## Crossed Andreev reflection and elastic cotunnelling: limits and scaling

Two normal leads touch a superconductor at points a distance $d$ apart. An electron sent in by lead 1 at an energy inside the gap can leave through lead 2 as an electron (elastic cotunnelling, EC) or as a hole (crossed Andreev reflection, CAR). The two processes contribute to the nonlocal conductance with opposite signs.

### Model and conventions

The superconductor is infinite, clean and three-dimensional, with a quadratic band $\xi_k=\hbar^2k^2/2m-\mu$, Fermi wavevector $k_F$, $v_F=\hbar k_F/m$, and a real singlet gap $\Delta$ independent of $k$. The temperature is zero. Tunnelling is spin-conserving and is treated to lowest order at each contact. Energies $E$ are measured from the chemical potential of the superconductor, with $|E|<\Delta$ and $\Omega=\sqrt{\Delta^2-E^2}$. The coherence length is $\xi_0=\hbar v_F/(\pi\Delta)$.

Lead 2 and the superconductor are grounded, and $eV$ is the electrochemical potential of lead 1. Currents are $e$ times the electron flow; $I_2$ is positive when electrons flow from the superconductor into lead 2. For unpolarised leads

$$G_{21}=\frac{dI_2}{dV}=\frac{2e^2}{h}\left[T_{EC}(eV)-T_{CAR}(eV)\right],$$

where the transmissions are per spin.

### Dimensional analysis

Let $t_j$ be the point-tunnelling amplitude, $N_j$ the density of states per spin at the end of lead $j$, and $N_S=mk_F/(2\pi^2\hbar^2)$ the normal-state density per spin and volume of the superconductor. The normal-state transmission of a contact is $T_j=4\pi^2t_j^2N_jN_S$. The remaining quantities $\hbar,m,k_F,\Delta,d,E$ form three independent dimensionless groups:

$$k_Fd,\qquad \delta=\frac{\Delta}{\mu},\qquad \frac{E}{\Delta}.$$

The ratio $d/\xi_0$ is not a further group, because $k_F\xi_0=2/(\pi\delta)$. Each nonlocal process crosses both contacts once, so its lowest-order probability is $T_1T_2$ times a function of these groups.

### The propagator

In Nambu space the momentum-space Green function is

$$\hat G(k,E)=\frac{E+\xi_k\tau_3+\Delta\tau_1}{E^2-\xi_k^2-\Delta^2}.$$

Its denominator is $-(\xi_k^2+\Omega^2)$. The two fractions needed are

$$\frac{\Omega}{\xi^2+\Omega^2}=\mathrm{Im}\frac{1}{\xi-i\Omega},\qquad \frac{\xi}{\xi^2+\Omega^2}=\mathrm{Re}\frac{1}{\xi-i\Omega}.$$

The Fourier transform of $1/(\xi_k-i\Omega)$ is the outgoing wave $m\,e^{iqd}/(2\pi\hbar^2d)$, with $q=k_F\sqrt{1+i\Omega/\mu}$ and $\mathrm{Im}\,q>0$. Hence

$$\hat G(d,E)=-\frac{m}{2\pi\hbar^2d}\left[\frac{E+\Delta\tau_1}{\Omega}\,\mathrm{Im}\,e^{iqd}+\tau_3\,\mathrm{Re}\,e^{iqd}\right].$$

The diagonal electron element carries EC and the off-diagonal element carries CAR. At lowest order $T_{EC}=4\pi^2t_1^2t_2^2N_1N_2|G_{ee}|^2$, and CAR has the same form with $G_{he}$. Eliminating $t_j^2N_j$ in favour of $T_j$ gives

$$T_{EC}=\frac{T_1T_2}{4(k_Fd)^2}\left(\mathrm{Re}\,e^{iqd}+\frac{E}{\Omega}\mathrm{Im}\,e^{iqd}\right)^2,$$

$$T_{CAR}=\frac{T_1T_2}{4(k_Fd)^2}\frac{\Delta^2}{\Omega^2}\left(\mathrm{Im}\,e^{iqd}\right)^2.$$

### Gap against Fermi energy

At $E=0$ and small $\delta$,

$$\frac{q}{k_F}=1+\frac{i\delta}{2}+\frac{\delta^2}{8}-\frac{i\delta^3}{16}+\dots$$

Since $k_F\delta/2=1/(\pi\xi_0)$, the leading result is

$$\begin{Bmatrix}T_{EC}\\T_{CAR}\end{Bmatrix}=\frac{T_1T_2}{4(k_Fd)^2}\,e^{-2d/(\pi\xi_0)}\begin{Bmatrix}\cos^2k_Fd\\ \sin^2k_Fd\end{Bmatrix}.$$

The first correction to the phase is $k_Fd\,\delta^2/8$. It reaches one at $d=8/(k_F\delta^2)$, which is $4/\delta$ times $\pi\xi_0$.

In the opposite formal limit $\delta\gg1$, with $\mu>0$, one finds $q\simeq k_F\sqrt{\delta/2}\,(1+i)[1+1/(2i\delta)]$. Oscillation and decay are then governed by the same wavevector at leading order. The sections below take $\delta\ll1$ and distances at which the phase correction is small.

### Distance

**Short distance.** For $k_Fd\ll1$, at leading order in $\delta$,

$$T_{CAR}=\frac{T_1T_2}{4}\left[1-\frac{2d}{\pi\xi_0}-\frac{(k_Fd)^2}{3}+\dots\right].$$

CAR saturates. For coinciding, equal contacts it becomes $T^2/4$, which is the small-$T$ limit of the single-channel Andreev probability $T^2/(2-T)^2$ at $E=0$. EC instead grows as $T_1T_2/[4(k_Fd)^2]$. A probability cannot exceed one, so the lowest-order EC result requires $k_Fd>\sqrt{T_1T_2}/2$ in this regime.

**Intermediate distance.** For $1/k_F\ll d\ll\pi\xi_0$ the common envelope is $(k_Fd)^{-2}[1-2d/(\pi\xi_0)+\dots]$. EC and CAR are equal at $k_Fd=\pi/4+n\pi/2$ with integer $n$, so $G_{21}$ changes sign each time $d$ grows by $\pi/(2k_F)$.

**Long distance.** The negative logarithmic slope of the envelope is

$$-\frac{d\ln\left[d^{-2}e^{-2d/(\pi\xi_0)}\right]}{d\ln d}=2+\frac{2d}{\pi\xi_0}.$$

The algebraic and exponential parts contribute equally at $d=\pi\xi_0$, which marks the crossover to exponential decay.

The crossover from algebraic to exponential decay is shown by plotting the envelope $d^{-2}e^{-2d/(\pi\xi_0)}$, multiplied by $(\pi\xi_0)^2$, against $d/(\pi\xi_0)$, so that no parameter remains to be fixed. Well below $d=\pi\xi_0$ the full envelope follows its algebraic part. At the marked crossover it has dropped to 0.135 of that part, and beyond it the curve steepens while the algebraic part keeps its slope.

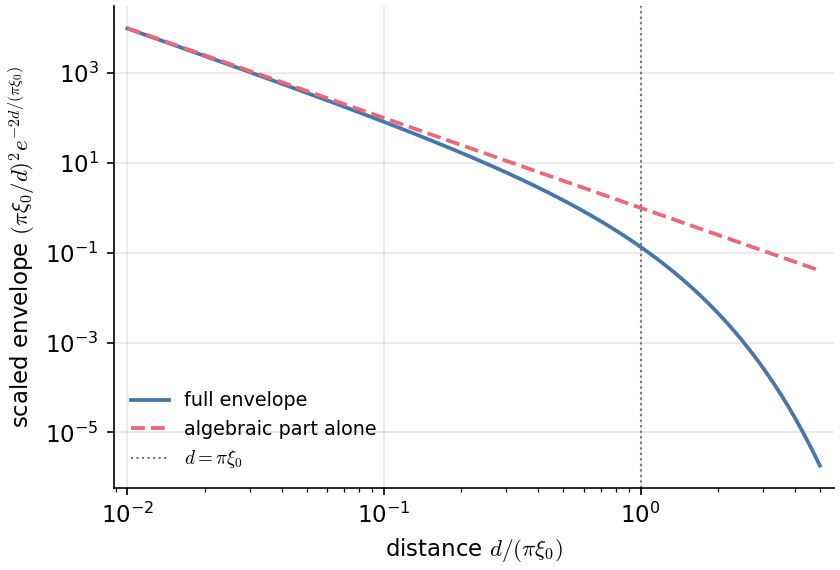

### Energy

For $\Omega\ll\mu$ the decay factor of the probabilities is $e^{-2\Omega d/(\hbar v_F)}$. At small $E$, the first correction replaces $\cos^2k_Fd$ in EC by $\cos^2k_Fd+(E/\Delta)\sin2k_Fd$. CAR has no term linear in $E$.

Now average over the phase $k_Fd$ with the envelope held fixed. The EC bracket gives $(1+E^2/\Omega^2)/2=\Delta^2/(2\Omega^2)$, and CAR gives the same value:

$$\overline{T}_{EC}=\overline{T}_{CAR}=\frac{T_1T_2}{8(k_Fd)^2}\frac{\Delta^2}{\Omega^2}e^{-2\Omega d/(\hbar v_F)}.$$

For energy-independent $T_j$ the averaged nonlocal conductance therefore vanishes throughout the gap at this order in tunnelling. Each process separately grows with energy; its small-$E$ factor relative to $E=0$ is

$$1+\frac{E^2}{\Delta^2}\left(1+\frac{d}{\pi\xi_0}\right)+\dots$$

At small $E$, the energy dependence thus comes mainly from the prefactor for $d\ll\pi\xi_0$ and mainly from the decay length for $d\gg\pi\xi_0$.

Near the gap edge, once $\Omega d/(\hbar v_F)\ll1$, the averaged transmission follows $\Delta^2/\Omega^2$ with the correction factor $1-2\Omega d/(\hbar v_F)$. The lowest-order local Andreev probability at one contact is $T_j^2\Delta^2/(4\Omega^2)$. Keeping it small requires $\Omega\gg T_j\Delta/2$, which bounds the approach to the edge.

### Contact width and spin polarisation

Let the leads be collinearly polarised, with $T_{j\sigma}=T_j(1+\sigma P_j)$ and $\sigma=\pm1$. EC joins equal spins and CAR joins opposite spins. The spin sums weight them by $1+P_1P_2$ and $1-P_1P_2$.

Let the contacts consist of many points, each feeding its own lead channel, so that probabilities add. Take the pair distances as uniformly spread over a width $w$ about $d$, with $w\ll d$ and $w\ll\pi\xi_0$, so that the envelope may be held fixed. Per pair, at $E=0$,

$$G_{21}=\frac{2e^2}{h}\frac{T_1T_2\,e^{-2d/(\pi\xi_0)}}{4(k_Fd)^2}\left[\frac{\sin k_Fw}{k_Fw}\cos2k_Fd+P_1P_2\right].$$

- For $k_Fw\ll1$ the interference factor is $1-(k_Fw)^2/6$, and the point-contact result returns.
- For $k_Fw\gg1$ its magnitude is at most $1/(k_Fw)$. The unpolarised conductance averages to zero as $w$ grows within the stated bounds.
- For $k_Fw>1/|P_1P_2|$ the sign of $G_{21}$ is that of $P_1P_2$: positive for parallel and negative for antiparallel polarisations.

### Energy filtering by a double dot

Place a dot with one spin-degenerate, noninteracting level $\varepsilon_j$ between each unpolarised lead and the superconductor. The level has full width $\gamma_j$ due to its normal lead, and its coupling to the superconductor is much weaker. Then $T_j$ becomes $T_jL_j(E)$, with

$$L_j(E)=\frac{1}{1+4(E-\varepsilon_j)^2/\gamma_j^2}.$$

A hole leaving at $E$ uses the electron state at $-E$. EC therefore carries $L_1(E)L_2(E)$, while CAR carries $L_1(E)L_2(-E)$. At $E=0$ these weights coincide. For $eV=\varepsilon_1=\varepsilon$ and $\varepsilon_2=-\varepsilon$, the phase-averaged transmissions obey

$$\frac{\overline{T}_{CAR}}{\overline{T}_{EC}}=1+\frac{16\varepsilon^2}{\gamma_2^2}.$$

For $\varepsilon\ll\gamma_2/4$ the preference for CAR is a quadratic correction; for $\varepsilon\gg\gamma_2/4$ it grows as $(4\varepsilon/\gamma_2)^2$. Choosing $\varepsilon_2=+\varepsilon$ inverts the ratio and favours EC.

### Numbers for a model nanotube double dot on aluminium

The device is represented by the infinite superconductor above with assumed values $k_F=$ 17 nm⁻¹, $\Delta=$ 0.2 meV and the free-electron mass. Both contacts have an assumed peak transmission of 0.1. The results belong to this model.

The parameters give $\mu=$ 11.0 eV, $\delta=$ 1.82 × 10⁻⁵ and $\xi_0=$ 2060 nm. The crossovers are:

| Crossover | Condition | Model value |
|---|---|---|
| EC lowest-order bound | $k_Fd=\sqrt{T_1T_2}/2$ | 0.00294 nm |
| Saturation of CAR | $k_Fd=1$ | 0.0588 nm |
| Spacing of sign changes | $\pi/(2k_F)$ | 0.0924 nm |
| Exponential decay | $d=\pi\xi_0$ | 6480 nm |
| Phase correction of one | $d=8/(k_F\delta^2)$ | 1.43 × 10⁹ nm |

Without dots, the phase-averaged transmission of either process at $E=0$ is:

| $d$ (nm) | $e^{-2d/(\pi\xi_0)}$ | $\overline{T}_{EC}=\overline{T}_{CAR}$ | Logarithmic slope |
|---|---|---|---|
| 10 | 0.997 | 4.31 × 10⁻⁸ | 2.00 |
| 100 | 0.970 | 4.19 × 10⁻¹⁰ | 2.03 |
| 1000 | 0.734 | 3.18 × 10⁻¹² | 2.31 |
| 10000 | 0.0456 | 1.97 × 10⁻¹⁵ | 5.09 |

With an assumed polarisation of 0.3 in each lead, parallel alignment fixes the sign of the nonlocal conductance once $w$ exceeds 0.654 nm.

For the unpolarised double dot, take an assumed level width of 0.02 meV and assumed levels at plus and minus 0.05 meV. The crossover energy $\gamma_2/4$ is 0.00500 meV. At $eV=\varepsilon$ and $d=$ 100 nm, the phase-averaged transmissions are 4.48 × 10⁻¹⁰ for CAR and 4.43 × 10⁻¹² for EC, a ratio of 101. The averaged nonlocal conductance is consequently negative: the dots have replaced the cancellation by a preference for crossed Andreev reflection.